THERMOCHEMICAL LOWER BOUND ON THE HYDROGEN DESORPTION ENERGY FROM A DIMER

The statement, with a number at each place that a comment below takes up:

A surface dimer X–X carries one hydrogen atom on each of its two atoms [1]. Let D be the energy needed to break an X–H bond and leave an isolated dangling bond [2], E_π the energy of the π bond of the bare dimer [3], and D_HH the bond energy of H₂ [4]. Removing both hydrogen atoms as H₂ costs

Q = 2D − D_HH − E_π [5–8].

The desorption barrier is E_des = Q + E_ads, where E_ads is the adsorption barrier [9], and therefore E_des ≥ Q [10–15].

[1] "carries one hydrogen atom on each": the energies that are compared

Let G₂, G₁ and G₀ be the total energies of the whole surface when the chosen dimer carries two, one and no hydrogen atoms. The occupation of every other dimer is the same in all three. In each case the electrons are in their ground state and the nuclei rest at the minimum of the potential energy. Let G_H and G_HH be the energies of a hydrogen atom and of an H₂ molecule at its equilibrium length, both at rest and far from the surface. Zero-point energy is left out up to comment 13.

Desorption takes the doubly occupied dimer to the bare dimer plus a distant molecule, so its cost is

Q = G₀ + G_HH − G₂.

A positive Q means that desorption takes up energy. Bond energies are counted positive when breaking the bond costs energy.

[2] "leave an isolated dangling bond": which of two removals defines D

The two hydrogen atoms can be taken off one after the other, and the two costs are

D₁ = G₁ + G_H − G₂ (first atom),
D₂ = G₀ + G_H − G₁ (second atom).

After the first removal the bare atom has a dangling bond, while its partner's orbital is still tied up in an X–H bond. The dangling bond has no partner in the dimer, and this is the sense of "isolated". Hence D = D₁. The second removal leaves two dangling bonds side by side, which can pair, so D₂ is a different quantity.

[3] "the energy of the π bond": a definition through energies

Take two dimers, far apart, with one hydrogen atom each. Moving one atom across gives one doubly occupied and one bare dimer. The number of X–H bonds is unchanged, and two isolated dangling bonds have become a pair on one dimer. The energy released is the pairing energy:

E_π = 2G₁ − G₂ − G₀.

Inserting the definitions of comment 2 gives

D₁ − D₂ = (G₁ + G_H − G₂) − (G₀ + G_H − G₁) = 2G₁ − G₂ − G₀ = E_π.

So D₂ = D − E_π: the second atom comes off more cheaply by the energy of the π bond that forms as it leaves. Because the nuclei are relaxed in all three states, E_π includes whatever the dimer gains by changing its length or tilt.

[4] "the bond energy of H₂": why it enters once

The two removals produce two free atoms. They combine into one molecule and release

D_HH = 2G_H − G_HH.

Two X–H bonds are broken for one H–H bond made, which fixes the factors 2 and 1 in Q.

[5] The sum, written out

Energy is a function of state, so the route through free atoms costs as much as direct desorption:

Q = D₁ + D₂ − D_HH
  = D + (D − E_π) − D_HH
  = 2D − D_HH − E_π.

As a check, D₁ + D₂ = G₀ + 2G_H − G₂. Subtracting 2G_H − G_HH leaves G₀ + G_HH − G₂, the definition of Q. The premises so far are the definitions in comments 1 to 4. No additivity of bond energies was assumed.

[6] The minus sign before E_π, and how it gets counted twice

The π bond is absent at the start and present at the end. Its formation pays part of the cost, hence the minus sign.

Suppose that the tabulated quantity is the mean removal energy M = (D₁ + D₂)/2. Then M = D − E_π/2, and

Q = 2M − D_HH.

The π bond is already contained in M. Subtracting E_π once more would give Q − E_π, which is too low when E_π > 0. The formula with an explicit E_π therefore requires the first removal energy.

[7] An ambiguity in the intermediate state that cancels

The single remaining hydrogen atom may sit on either atom of the dimer, and the two positions may differ in energy by δ. Replacing G₁ by G₁ + δ raises D by δ and E_π by 2δ. The combination 2D − E_π is unchanged, and so is Q. The requirement is that D and E_π refer to the same intermediate state. Taking D from one state and E_π from the other shifts Q by 2δ in size.

[8] Why pairing lowers the energy: two orbitals and two electrons

Hold the nuclei fixed and give each dangling bond one orbital of energy zero. Let t > 0 be the size of the hopping energy between the orbitals and U ≥ 0 the repulsion of two electrons in one orbital. The singlet with one electron on each atom has energy 0. The even combination of the two doubly filled configurations has energy U. Hopping connects these two states with matrix element −2t, so the energies ε obey

ε(ε − U) − 4t² = 0.

The lower root is ε = U/2 − √(U²/4 + 4t²). The other states of two electrons have energies 0 and U and lie above it. Two isolated dangling bonds have energy 0, so the model's pairing energy is

E_π = √(U²/4 + 4t²) − U/2 = 8t² / (U + √(U² + 16t²)) > 0.

For U = 0 this is 2t, two electrons each lowered by t. As U/t grows without bound, E_π approaches 4t²/U. The pairing energy thus depends on the repulsion as well as on the hopping. The derivation of Q does not use this model.

[9] "E_des = Q + E_ads": both barriers share one highest point

Consider continuous paths on the ground-state potential energy surface from the doubly occupied dimer to the bare dimer with H₂ far away. Each path has a highest energy, understood as a least upper bound. Let V* be the lowest value that this highest energy can be brought to by the choice of path. Measured from the two ends, the barriers are

E_des = V* − G₂,
E_ads = V* − (G₀ + G_HH).

A path run backwards passes through the same energies, so V* is the same for desorption and adsorption. Subtraction gives

E_des − E_ads = G₀ + G_HH − G₂ = Q.

The relation requires that both barriers belong to the same pair of end states.

[10] "therefore E_des ≥ Q": why E_ads cannot be negative

Every path approaches the energy G₀ + G_HH as the molecule recedes. Its highest energy is at least that large, so V* ≥ G₀ + G_HH and E_ads ≥ 0. This gives E_des ≥ Q.

The starting point also lies on every path, so V* ≥ G₂ and E_des ≥ 0. Together, E_des ≥ max(0, Q). The thermochemical bound says more than E_des ≥ 0 when Q > 0, that is, when 2D > D_HH + E_π.

[11] When the bound is reached: a profile that can be solved

Let s run from 0 (doubly occupied dimer) to 1 (bare dimer and distant H₂). Take Q > 0 and the model profile

V(s) = Q s²(3 − 2s) + 16B s²(1 − s)², B > 0,

with energies measured from G₂. The ends are V(0) = 0 and V(1) = Q. The slope factorises:

V′(s) = s(1 − s) [6Q + 32B(1 − 2s)].

Put x = 3Q/(16B). The bracket vanishes at s* = (1 + x)/2.

If x < 1, this point lies inside the path. The slope changes there from positive to negative, so s* is the maximum. With s* = (1 + x)/2 and B = 3Q/(16x), the two parts of V(s*) are

Q s*²(3 − 2s*) = Q(1 + x)²(2 − x)/4,
16B s*²(1 − s*)² = 3Q(1 − x²)²/(16x).

Adding them and subtracting Q gives

E_ads = Q (1 − x)³(3 + x)/(16x) > 0.

If x ≥ 1, the bracket is not negative anywhere on the path. The profile rises up to its end, E_ads = 0 and E_des = Q. In this model the bound is reached when B ≤ 3Q/16.

[12] A shallow well in front of the surface

Suppose that H₂ can rest in a well of depth w below the energy of the distant molecule, and that the highest point V* lies between this well and the dimer. The barrier seen from the well is

E_w = V* − (G₀ + G_HH − w) = E_ads + w.

Adding E_w to Q would overstate E_des by w. The adsorption barrier in E_des = Q + E_ads is measured from the distant molecule, because Q is.

[13] Zero-point energy: one convention for all terms

Let Z₂, Z₀ and Z_HH be the zero-point energies of the doubly occupied surface, the bare surface and H₂. Adding zero-point energy to every G leaves the algebra of comments 2 to 5 intact. With a superscript 0 for ground-level quantities,

Q⁰ = 2D⁰ − D⁰_HH − E⁰_π = Q + Z₀ + Z_HH − Z₂.

For the barrier, add to the potential along a path the zero-point energy of the vibrations transverse to it. Assume that this profile runs continuously into the ground level of the separated products. Its highest value is then at least that level. With E⁰_des measured from the initial ground level, E⁰_des ≥ Q⁰.

Mixed conventions break the chain. Since D⁰_HH = D_HH − Z_HH, combining D⁰ and E⁰_π with D_HH gives Q⁰ − Z_HH, a valid but weaker bound on E⁰_des. Combining D and E_π with D⁰_HH gives Q + Z_HH, which the argument does not establish as a lower bound on E_des.

[14] A barrier is not yet an Arrhenius slope

Assume harmonic transition-state theory, with n vibrations in the initial state and n − 1 at the saddle point. The rate constant is

k_des = (k_B T/h) (q‡/q₂) exp(−E⁰_des/k_B T),

where q‡ and q₂ are vibrational partition functions counted from the ground levels. The Arrhenius slope S = k_B T² d(ln k_des)/dT becomes

S = E⁰_des + k_B T + U‡ − U₂.

Here U‡ and U₂ are the thermal vibrational energies, with hν/(exp(hν/k_B T) − 1) from each vibration of frequency ν.

If hν tends to zero for all vibrations at fixed T, each contributes k_B T. The correction is k_B T + (n − 1)k_B T − n k_B T = 0, so S tends to E⁰_des and obeys the bound.

If the initial vibrations are soft in this sense while those at the saddle are so stiff that their thermal energy vanishes, S tends to E⁰_des − (n − 1)k_B T. This falls below Q⁰ when E⁰_ads < (n − 1)k_B T. A measured slope must therefore be corrected by k_B T + U‡ − U₂ before it is compared with Q⁰.

[15] Paths that take the two atoms from neighbouring dimers

Let the energies of two neighbouring dimers add, and let one atom from each form H₂. Two doubly occupied dimers then become two singly occupied ones at the cost

2(G₁ − G₂) + G_HH = 2D − D_HH = Q + E_π,

because no dangling bond finds a partner. Two singly occupied dimers become two bare ones at the cost

2(G₀ − G₁) + G_HH = 2(D − E_π) − D_HH = Q − E_π,

because two π bonds form. By the argument of comment 10, each cost is a lower bound on the barrier of its own process. The value Q belongs to a doubly occupied dimer that ends bare.

[16] Numerical illustration: H₂ from monohydride Ge(100)-2×1

Take a model of this surface in which every dimer is doubly occupied at the start. The energies are differences between potential minima, as in comments 1 to 12. The assumed parameters are D = 3.2 eV for the Ge–H bond, D_HH = 4.7 eV and E_π = 0.2 eV.

First atom removed: cost 3.20 eV.
Second atom removed: cost 3.00 eV.
H₂ formed: release 4.70 eV.

The sum is Q = 1.50 eV, and the model's desorption barrier cannot lie below this value.

To see the barrier itself, use the profile of comment 11 with an assumed B = 0.8 eV. Then x = 0.352, which is less than 1, so the maximum lies inside the path. The adsorption barrier is E_ads = 0.24 eV and the desorption barrier is E_des = 1.74 eV.

The profile with B = 0.8 eV passes over a maximum above Q before it falls to the separated products, whereas the one with B = 3Q/16 = 0.28 eV rises to Q without exceeding it. Both curves show V(s) of comment 11 at fixed Q = 1.50 eV, and the horizontal line marks this bound.

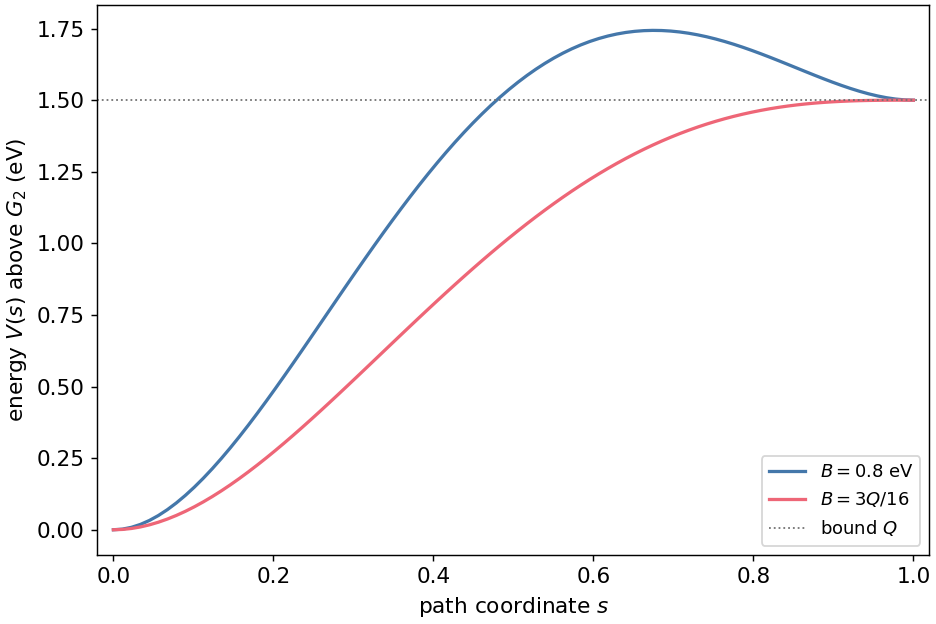

For the processes of comment 15, the same parameters give a bound of 1.70 eV from two doubly occupied dimers and 1.30 eV from two singly occupied ones.

Now let D be uncertain by ±0.1 eV and E_π by ±0.1 eV, both assumed, with D_HH held fixed. Since Q rises with D and falls with E_π, its smallest value occurs at the lowest D and the highest E_π:

Q_min = Q − 2(0.1 eV) − 0.1 eV = 1.20 eV.

The uncertainty of D enters twice because two Ge–H bonds are broken. Within these assumed intervals, the lower bound that holds for every choice of D and E_π is 1.20 eV.